# Thickness–index degeneracy in cycle-resolved ellipsometry

An ellipsometer reads the ratio $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$ of two reflection coefficients. During the first deposition cycles the film thickness $d$ is small compared with the vacuum wavelength $\lambda$, and $\rho$ moves away from its bare-substrate value $\rho_0$ by an amount linear in $d/\lambda$. This linear term contains thickness and permittivity in one fixed combination.

## Conventions and result

Fields vary as $e^{-i\omega t}$, so absorption gives a positive imaginary part of the permittivity. Light arrives from vacuum at the angle of incidence $\varphi$, with $0<\varphi<90^\circ$. All media are nonmagnetic and isotropic. The film has permittivity $\varepsilon$, the substrate $\varepsilon_s$. Write

$$k_0=\frac{2\pi}{\lambda},\qquad C=\cos\varphi,\qquad S=\sin^2\varphi,\qquad q_j=\sqrt{\varepsilon_j-S}.$$

The coefficient $r_s$ is a ratio of electric fields and $r_p$ a ratio of magnetic fields. Using electric fields for $p$ as well can change the sign of $r_p$, which cancels in $\rho/\rho_0$.

For $\varepsilon_s\neq1$ and $\varepsilon_sC^2\neq S$, so that neither bare coefficient vanishes, the result to first order in $d/\lambda$ is

$$\ln\frac{\rho}{\rho_0}=-iG(\varphi)\,X,\qquad X=d\,\frac{(\varepsilon-1)(\varepsilon-\varepsilon_s)}{\varepsilon},\tag{1}$$

$$G(\varphi)=\frac{4\pi}{\lambda}\,\frac{\varepsilon_s\,C\,S}{(\varepsilon_s-1)(\varepsilon_sC^2-S)}.\tag{2}$$

The angle enters through $G$, which contains no film property. The film enters through $X$, which contains no angle.

## Derivation A: summing the reflected beams

**Step 1: one interface.** Let $u$ be the tangential field $E_y$ for $s$ and $H_y$ for $p$. Across an interface, $u$ and a second quantity $v$ are continuous, with $v=u'$ for $s$ and $v=u'/\varepsilon$ for $p$. A wave $e^{\pm ik_0qz}$ has $v=\pm ik_0Yu$, where $Y=q$ for $s$ and $Y=q/\varepsilon$ for $p$. Continuity gives

$$r_{jk}=\frac{Y_j-Y_k}{Y_j+Y_k},\qquad t_{jk}=\frac{2Y_j}{Y_j+Y_k},\qquad t_{01}t_{10}=1-r_{01}^2.$$

Index 0 is vacuum, 1 the film and 2 the substrate.

**Step 2: the whole film.** One round trip through the film multiplies a wave by $e^{2i\beta}$ with $\beta=k_0q_1d$, apart from the interface factors. Adding all emerging beams and using $r_{10}=-r_{01}$,

$$r=r_{01}+(1-r_{01}^2)\,r_{12}e^{2i\beta}\sum_{m=0}^{\infty}\left(-r_{01}r_{12}e^{2i\beta}\right)^m=\frac{r_{01}+r_{12}e^{2i\beta}}{1+r_{01}r_{12}e^{2i\beta}}.\tag{3}$$

For a transparent film with $\varepsilon>1$, $Y_0$ and $Y_1$ are positive, so $|r_{01}|<1$. A passive substrate has $\mathrm{Re}\,Y_2\ge0$, so $|r_{12}|\le1$. The series therefore converges.

**Step 3: the linear term.** Differentiating $\ln r$ at $\beta=0$ gives

$$\delta\ln r=2i\beta\,\frac{r_{12}(1-r_{01}^2)}{(r_{01}+r_{12})(1+r_{01}r_{12})}=2i\beta\,\frac{Y_0\,(Y_1^2-Y_2^2)}{Y_1\,(Y_0^2-Y_2^2)}.$$

**Step 4: insert the polarisations.** For $s$, $Y_1^2-Y_2^2=\varepsilon-\varepsilon_s$ and $Y_0^2-Y_2^2=1-\varepsilon_s$. Hence

$$\delta\ln r_s=2ik_0dC\,\frac{\varepsilon_s-\varepsilon}{\varepsilon_s-1}.$$

For $p$, the denominator follows from

$$C^2-\frac{\varepsilon_s-S}{\varepsilon_s^2}=\frac{(\varepsilon_s-1)(\varepsilon_sC^2-S)}{\varepsilon_s^2},$$

and therefore

$$\delta\ln r_p=2ik_0dC\,\frac{\varepsilon_s^2(1-S/\varepsilon)-\varepsilon(\varepsilon_s-S)}{(\varepsilon_s-1)(\varepsilon_sC^2-S)}.$$

**Step 5: subtract.** Over the common denominator, with $\varepsilon_sC^2-S=\varepsilon_s-S(\varepsilon_s+1)$, the terms without $S$ cancel. The numerator becomes

$$S\varepsilon_s\left(\varepsilon_s+1-\varepsilon-\frac{\varepsilon_s}{\varepsilon}\right)=-S\varepsilon_s\,\frac{(\varepsilon-1)(\varepsilon-\varepsilon_s)}{\varepsilon}.$$

Multiplication by $2ik_0dC$ and division by the denominator gives (1) and (2).

## Derivation B: comparing two solutions of Maxwell's equations

This route sums no beams. It compares the field with the film to the field without it.

**Step 1: field equations.** Let $z$ point into the substrate, whose surface is $z=0$. The film fills $-d<z<0$. For a layered medium $\varepsilon(z)$, Maxwell's equations give

- for $s$: $u'=v$ and $v'=-k_0^2(\varepsilon-S)u$;
- for $p$: $u'=\varepsilon v$ and $v'=-k_0^2(1-S/\varepsilon)u$.

Let $\tilde u,\tilde v$ solve the same problem with vacuum in place of the film.

**Step 2: an identity.** Put $W=\tilde uv-u\tilde v$. In the film strip,

$$W'_s=-k_0^2(\varepsilon-1)\,u\tilde u,$$

$$W'_p=-(\varepsilon-1)\,v\tilde v-k_0^2S\left(1-\frac1\varepsilon\right)u\tilde u.$$

Outside the strip $W'=0$. In the substrate both solutions are multiples of the same transmitted wave, so $W=0$ there. In the vacuum above the film, with $\kappa=k_0C$,

$$u=e^{i\kappa z}+re^{-i\kappa z},\qquad \tilde u=e^{i\kappa z}+r_0e^{-i\kappa z},\qquad W=2i\kappa(r_0-r).$$

Integration across the film gives, for any thickness,

$$2i\kappa\,(r-r_0)=\int_{-d}^{0}W'\,dz.\tag{4}$$

**Step 3: the thin-film limit.** Since $u$ and $v$ are continuous and have bounded derivatives in the film, their first-order contribution to (4) uses the bare-surface values $u=1+r_0$ and $v=i\kappa(1-r_0)$. This yields

$$\delta r_s=\frac{ik_0d}{2C}(\varepsilon-1)(1+r_{s0})^2,$$

$$\delta r_p=-\frac{ik_0d}{2C}\left[(\varepsilon-1)C^2(1-r_{p0})^2-S\left(1-\frac1\varepsilon\right)(1+r_{p0})^2\right].$$

**Step 4: divide by the bare coefficients.** With

$$r_{s0}=\frac{C-q_s}{C+q_s},\qquad r_{p0}=\frac{\varepsilon_sC-q_s}{\varepsilon_sC+q_s},\qquad q_s=\sqrt{\varepsilon_s-S},$$

one finds

$$\delta\ln r_s=-2ik_0dC\,\frac{\varepsilon-1}{\varepsilon_s-1},$$

$$\delta\ln r_p=-2ik_0dC\,(\varepsilon-1)\,\frac{\varepsilon_s-S-S\varepsilon_s^2/\varepsilon}{(\varepsilon_s-1)(\varepsilon_sC^2-S)}.$$

**Step 5: subtract.** Over the common denominator the bracket multiplying $\varepsilon-1$ is

$$\varepsilon_s-S-\frac{S\varepsilon_s^2}{\varepsilon}-\varepsilon_sC^2+S=S\varepsilon_s\left(1-\frac{\varepsilon_s}{\varepsilon}\right),$$

which again gives (1) and (2).

The separate coefficients differ between the routes because A refers phases to the top of the film and B to the substrate surface. The connecting factor $e^{2i\kappa d}$ is the same for $s$ and $p$ and drops out of $\rho$.

## What each route assumes

Both routes assume a plane incident wave, laterally uniform layers, linear local optical response, and a substrate that deposition leaves unchanged. Both take $d/\lambda\to0$ at fixed angle and fixed permittivities.

- **Route A** also assumes a homogeneous film between two sharp planes, with real $\varepsilon>1$, and coherent addition of all beams.
- **Route B** needs neither homogeneity nor transparency. It needs bounded $\varepsilon$ and $1/\varepsilon$ in the film. For a graded film its integral replaces $X$ by $\int(\varepsilon-1)(\varepsilon-\varepsilon_s)/\varepsilon\,dz$.

## When thickness and index cannot be separated

**Transparent film, transparent substrate.** If $\varepsilon$ and $\varepsilon_s$ are real, $X$ is one real number. By (1), $\Delta$ changes and $\Psi$ does not, to first order. Another angle changes the known factor $G$ and returns the same $X$. One equation remains for the two unknowns $d$ and $\varepsilon$.

The same holds for growth per cycle. If $d=Ng$ after $N$ cycles at constant $\varepsilon$, the slope of $\Delta$ against $N$ gives $g(\varepsilon-1)(\varepsilon-\varepsilon_s)/\varepsilon$, not $g$ alone.

Two consequences follow from $X/d=\varepsilon+\varepsilon_s/\varepsilon-1-\varepsilon_s$:

- Films of equal thickness with permittivities $\varepsilon$ and $\varepsilon_s/\varepsilon$ give the same linear signal.
- The derivative with respect to $\varepsilon$ vanishes at $\varepsilon=\sqrt{\varepsilon_s}$. At this point a small error in the assumed index changes the inferred thickness in second order.

**Transparent film, absorbing substrate.** Let $\varepsilon_s=a+ib$ with $b>0$. Now $X$ supplies two real numbers:

$$B=-\frac{\mathrm{Im}\,X}{b}=\frac{d(\varepsilon-1)}{\varepsilon},\qquad A=\mathrm{Re}\,X+aB=d(\varepsilon-1).$$

Hence $\varepsilon=A/B$ and $d=AB/(A-B)$. Absorption in the substrate lifts the degeneracy of the linear formula, already at one angle. The price is leverage: an error in $\mathrm{Im}\,X$ enters $A$ multiplied by $a/b$.

## Worked model: a gate oxide at 500 nm

At 500 nm the photon energy is 2.48 eV. It exceeds the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Dahvyd Wing 2021), so energy conservation permits interband absorption. The model substrate is therefore absorbing, with an assumed permittivity of real part 18.5 and imaginary part 0.6. Film 1 is a transparent gate oxide of thickness 1 nm and assumed index 2.0.

Film 2 has an assumed index of 1.6. Its thickness is chosen to give the same $\mathrm{Re}\,X$, which requires 1.12 nm. The table uses the full formula (3) for all entries except the second column, which uses (1).

| Angle | Film 1: shift of Δ, linear | Film 1: shift of Δ, full | Film 2 minus film 1: Ψ | Film 2 minus film 1: Δ |
|---|---|---|---|---|
| 70° | 3.90° | 3.89° | 0.0071° | −0.0029° |
| 60° | 1.60° | 1.60° | 0.0050° | −5.8 × 10⁻⁴° |

With an assumed resolution of 0.02° in both $\Psi$ and $\Delta$, neither angle distinguishes the two films in this model.

The inferred thickness first falls and then rises as the assumed index increases, with a flat minimum at $n=a^{1/4}$ = 2.07, where an error in the index matters least. Every point on the curve is a pair of index and thickness with the same $\mathrm{Re}\,X$ as film 1, which has index 2.0 and thickness 1 nm; the real part of the substrate permittivity is held at $a$ = 18.5.

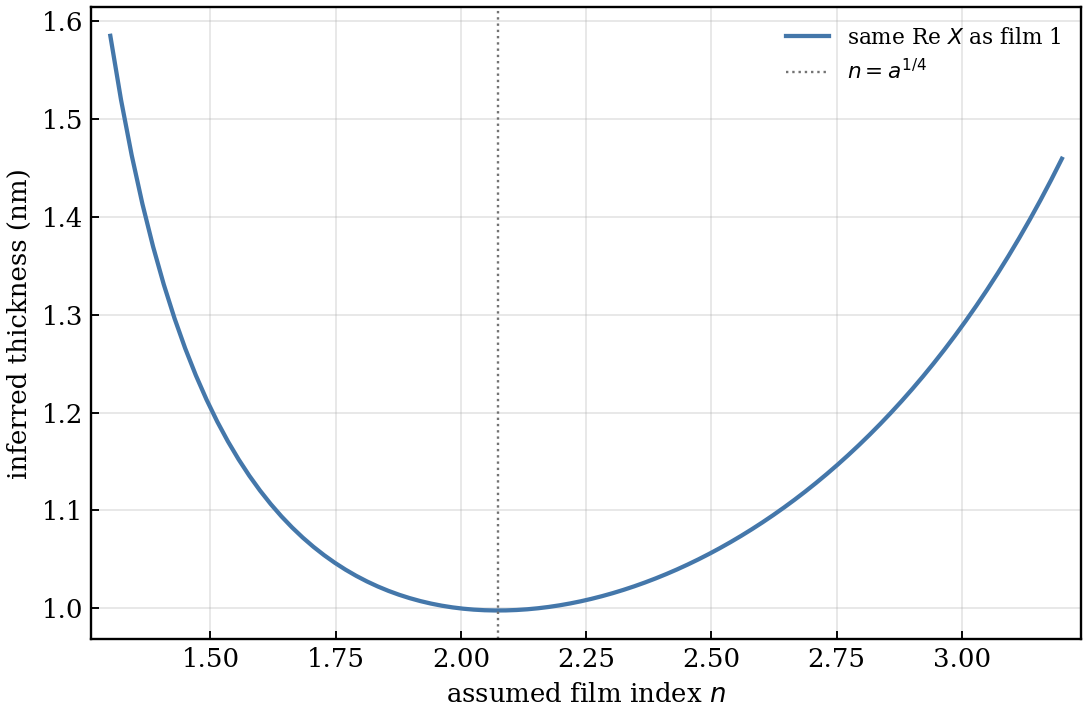

The formal inversion for an absorbing substrate can also be tested. Here $a/b$ is 30.8. Applied to the full signal of film 1 at 70°, the linear formulas return $A$ = −2.32 nm, while the true value is 3 nm. A negative $A$ is impossible for $\varepsilon>1$ and positive $d$. The terms beyond first order, amplified by $a/b$, have overturned the inversion. In this model, the linear signal yields a thickness once the index is supplied, but the linear inversion does not yield both.